Residual line-edge roughness after diffusive smoothing

1. Premises and conventions

Let x be the coordinate along a resist edge and h(x,t) the displacement of the edge from its mean straight line, taken in the plane of the wafer. The time t counts from the start of the plasma step. E[·] denotes the average over an ensemble of edges, and subscripts t and x denote partial derivatives. The derivation uses four premises.

(i) The edge is infinitely long and h is a single-valued function of x.

(ii) The initial edge h₀(x) = h(x,0) has zero mean and is statistically stationary, with the exponential covariance

C₀(r) = E[h₀(x+r) h₀(x)] = s² exp(−|r|/q).   (1)

Here s is the initial root-mean-square (rms) roughness and q > 0 is the correlation length, the distance over which the covariance falls by a factor e.

(iii) During the plasma step the edge obeys

h_t = ν h_xx,   (2)

with a smoothing coefficient ν > 0 that is constant in space and time. No noise term is present, so the step adds no new roughness.

(iv) The solution of (2) is the one obtained by convolving h₀ with the heat kernel.

The quantity sought is the residual variance V(t) = E[h(x,t)²]. No Gaussian statistics are assumed for h₀, because V depends on the initial edge through its covariance alone, as equation (6) will show.

2. The smoothed edge

The heat kernel is

G(x,t) = exp[−x²/(4νt)] / √(4πνt).   (3)

Differentiation gives

G_t = G [x²/(4νt²) − 1/(2t)],
G_xx = G [x²/(4ν²t²) − 1/(2νt)],

so G_t = ν G_xx. The kernel is even in x and has unit area. The smoothed edge is therefore

h(x,t) = ∫ G(y,t) h₀(x−y) dy,   (4)

where integrals without limits run from −∞ to ∞. The integral exists in the mean-square sense, since |C₀| ≤ s² and G has unit area. Its mean is zero because h₀ has zero mean.

3. The smoothed covariance

Write (4) once at x+r with integration variable y, and once at x with integration variable z. The two initial points are x+r−y and x−z, and their separation is r−y+z. By the Cauchy–Schwarz inequality the mean of |h₀(x+r−y) h₀(x−z)| is at most s², so averaging and integration may be interchanged:

C(r,t) = E[h(x+r,t) h(x,t)] = ∫∫ G(y,t) G(z,t) C₀(r−y+z) dy dz.   (5)

Set w = y−z at fixed z. The weight that multiplies C₀(r−w) is then ∫ G(w+z,t) G(z,t) dz. To evaluate it, complete the square:

(w+z)² + z² = 2(z + w/2)² + w²/2.

The remaining Gaussian integral over z equals √(2πνt). With the prefactor 1/(4πνt) the weight becomes

exp[−w²/(8νt)] / √(8πνt) = G(w,2t).

Hence

C(r,t) = ∫ G(w,2t) C₀(r−w) dw.   (6)

The covariance is thus smoothed by a kernel whose time argument is 2t, because each of the two factors h contributes one kernel with argument t.

Equation (6) also confirms the initial condition. From (4),

E[(h(x,t) − h₀(x))²] = C(0,t) − 2 ∫ G(y,t) C₀(y) dy + s².

As t → 0 both kernels concentrate at the origin, where C₀ is continuous and equal to s². The right-hand side tends to s² − 2s² + s² = 0.

4. The residual variance

Put r = 0 in (6). The integrand is even in w, so

V(t) = [2s²/√(8πνt)] ∫₀^∞ exp[−w²/(8νt) − w/q] dw.   (7)

Define the dimensionless smoothing time

a = 2νt/q².   (8)

Then 8νt = 4aq² and √(8πνt) = 2q√(πa). Substitute w = 2q√a v, for which dw = 2q√a dv:

V(t) = (2s²/√π) ∫₀^∞ exp(−v² − 2√a v) dv.

Since v² + 2√a v = (v+√a)² − a, the substitution p = v+√a gives

V(t) = (2s²/√π) exp(a) ∫_{√a}^∞ exp(−p²) dp.

With the definition erfc(z) = (2/√π) ∫_z^∞ exp(−p²) dp, the result is

V(t) = s² F(a),  F(a) = exp(a) erfc(√a).   (9)

The residual rms roughness is s√F(a). It depends on ν, t and q through the single combination a.

5. The same result by wavelength

Define the power spectral density with wavenumber k in radians per length:

S(k,t) = ∫ C(r,t) exp(−ikr) dr,  V(t) = ∫ S(k,t) dk/(2π).   (10)

For the initial covariance (1),

S(k,0) = 2s² ∫₀^∞ exp(−r/q) cos(kr) dr = 2s²q/(1+q²k²).

Equation (6) is a convolution, so the spectrum is multiplied by the Fourier transform of G(w,2t), which is exp(−2νk²t). Therefore

S(k,t) = [2s²q/(1+q²k²)] exp(−2νk²t).   (11)

The factor 2 in the exponent appears because each amplitude decays as exp(−νk²t) and the spectrum is quadratic in the amplitude. With u = qk, equations (10) and (11) give

F(a) = (1/π) ∫ exp(−au²)/(1+u²) du.   (12)

Equation (12) is an integral representation of the function in (9). Short wavelengths, at large |k|, are damped faster than long ones. At k = 0 the spectrum keeps its initial value 2s²q.

6. Rate of smoothing and edge slope

Differentiation of (9) gives

F′(a) = F(a) − 1/√(πa),   (13)

because the derivative of erfc(√a) with respect to a is −exp(−a)/√(πa). For a > 0, differentiation of (12) under the integral gives

F′(a) = −(1/π) ∫ u² exp(−au²)/(1+u²) du < 0.   (14)

The Gaussian factor makes this integral converge and justifies the differentiation. The residual variance therefore decreases strictly with time.

The integral in (14) also gives the mean-square slope M = E[h_x²]. Each derivative with respect to x multiplies a Fourier amplitude by ik, so M is the integral of k²S(k,t)/(2π) over k. Using (11), (13) and (14),

M(t) = −(s²/q²) F′(a) = (s²/q²) [1/√(πa) − F(a)].   (15)

Since da/dt = 2ν/q², equations (9) and (15) combine into

dV/dt = −2νM.   (16)

The rate at which variance is lost is thus set by the mean-square slope of the edge.

7. Early and late stages

For small a, multiply the series exp(a) = 1 + a + … by erfc(√a) = 1 − 2√(a/π) + …, whose next term is of order a^(3/2):

F(a) = 1 − 2√(a/π) + a + O(a^(3/2)).   (17)

The first loss of variance is proportional to √t, and its rate diverges as t → 0. By (16) this reflects a divergent initial mean-square slope, which follows from the kink of the covariance (1) at r = 0.

For large a, use the inequalities 1−u² ≤ 1/(1+u²) ≤ 1. The left one holds because (1−u²)(1+u²) = 1−u⁴ ≤ 1. Inserting them into (12) and carrying out the Gaussian integrals gives

[1 − 1/(2a)]/√(πa) ≤ F(a) ≤ 1/√(πa).   (18)

Hence √(πa) F(a) → 1 as a → ∞, and the leading late form is

V(t) ≈ s²/√(πa) = s²q/√(2πνt).   (19)

In this form the initial edge enters through the product s²q, which is half the conserved spectral density at k = 0. The rms roughness falls as t^(−1/4), so each further halving of the rms value requires a sixteenfold increase in time.

The late-stage approximation (19) replaces F(a) by 1/√(πa), and the figure shows both against a on logarithmic axes. The late form lies above the full result throughout, by 32% at a = 1, and the two curves merge as a grows. Toward small a the late form rises above 1, while the full result levels off toward 1.

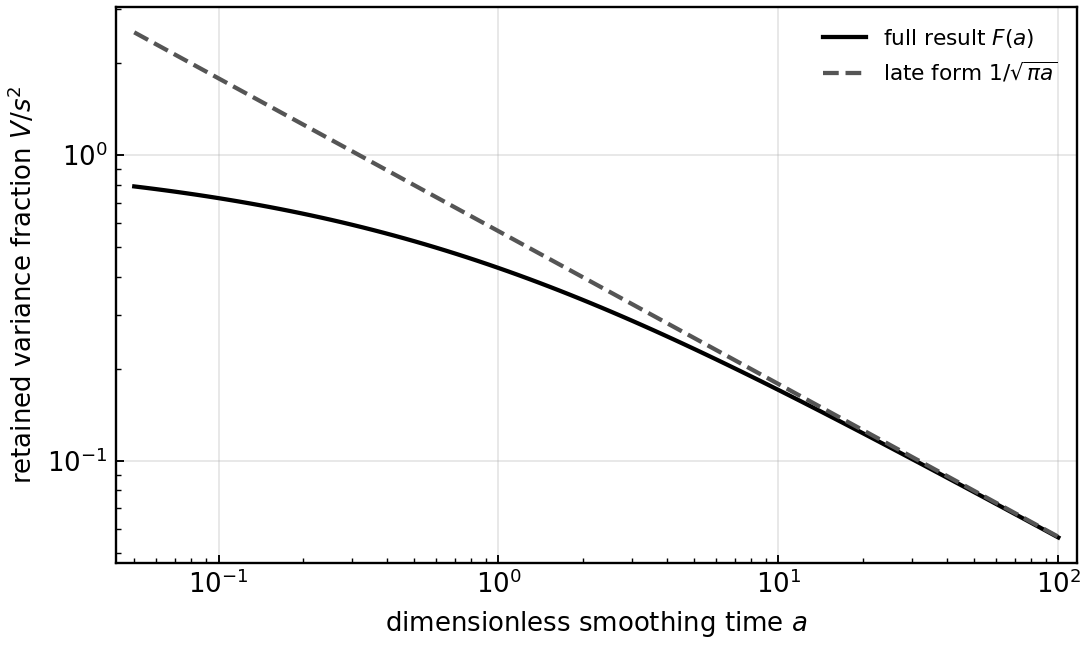

8. Time required for a target roughness

Let f be the desired ratio of final to initial rms roughness, with 0 < f < 1. Equation (9) requires

F(a_f) = f²,  t_f = a_f q²/(2ν).   (20)

F is continuous, equals 1 at a = 0, decreases strictly by (14) and tends to 0 by (18). Equation (20) therefore has one solution a_f for each f. At fixed f and ν, the required time is proportional to q².

9. Illustration: a model 193 nm resist edge in an HBr plasma

Consider a model photoresist edge patterned at a wavelength of 193 nm and smoothed in an HBr plasma step of 30 s. The wavelength identifies the resist type and does not enter the calculation. The assumed parameters are an initial rms roughness s = 1.5 nm, a correlation length q = 25 nm and a smoothing coefficient ν = 5 nm²/s. Premises (i) to (iv) are applied to this model edge.

Equation (8) gives the dimensionless smoothing time

a = 2νt/q² = 0.480.

Equation (9) then gives the retained fraction of the variance,

F(a) = exp(a) erfc(√a) = 0.529.

The residual variance is V = 1.19 nm², and the residual rms roughness is √V = 1.09 nm. Expressed as three times the rms value, the roughness falls from 4.50 nm to 3.27 nm. Equation (15) gives a final rms slope √M = 0.0321.

To halve the initial rms roughness, set f = 1/2 in (20), so that F(a_f) = 1/4. The numerical root is a_f = 4.21, and the required time is t_f = 263 s, which is 8.77 times the duration of the step considered.

If the correlation length is doubled at the same s, ν and t, the parameter a falls by a factor of 4. The retained variance fraction becomes 0.704, and the residual rms roughness becomes 1.26 nm. Of these two model edges with equal initial rms roughness, the one with the longer correlation length retains more roughness after the same plasma step.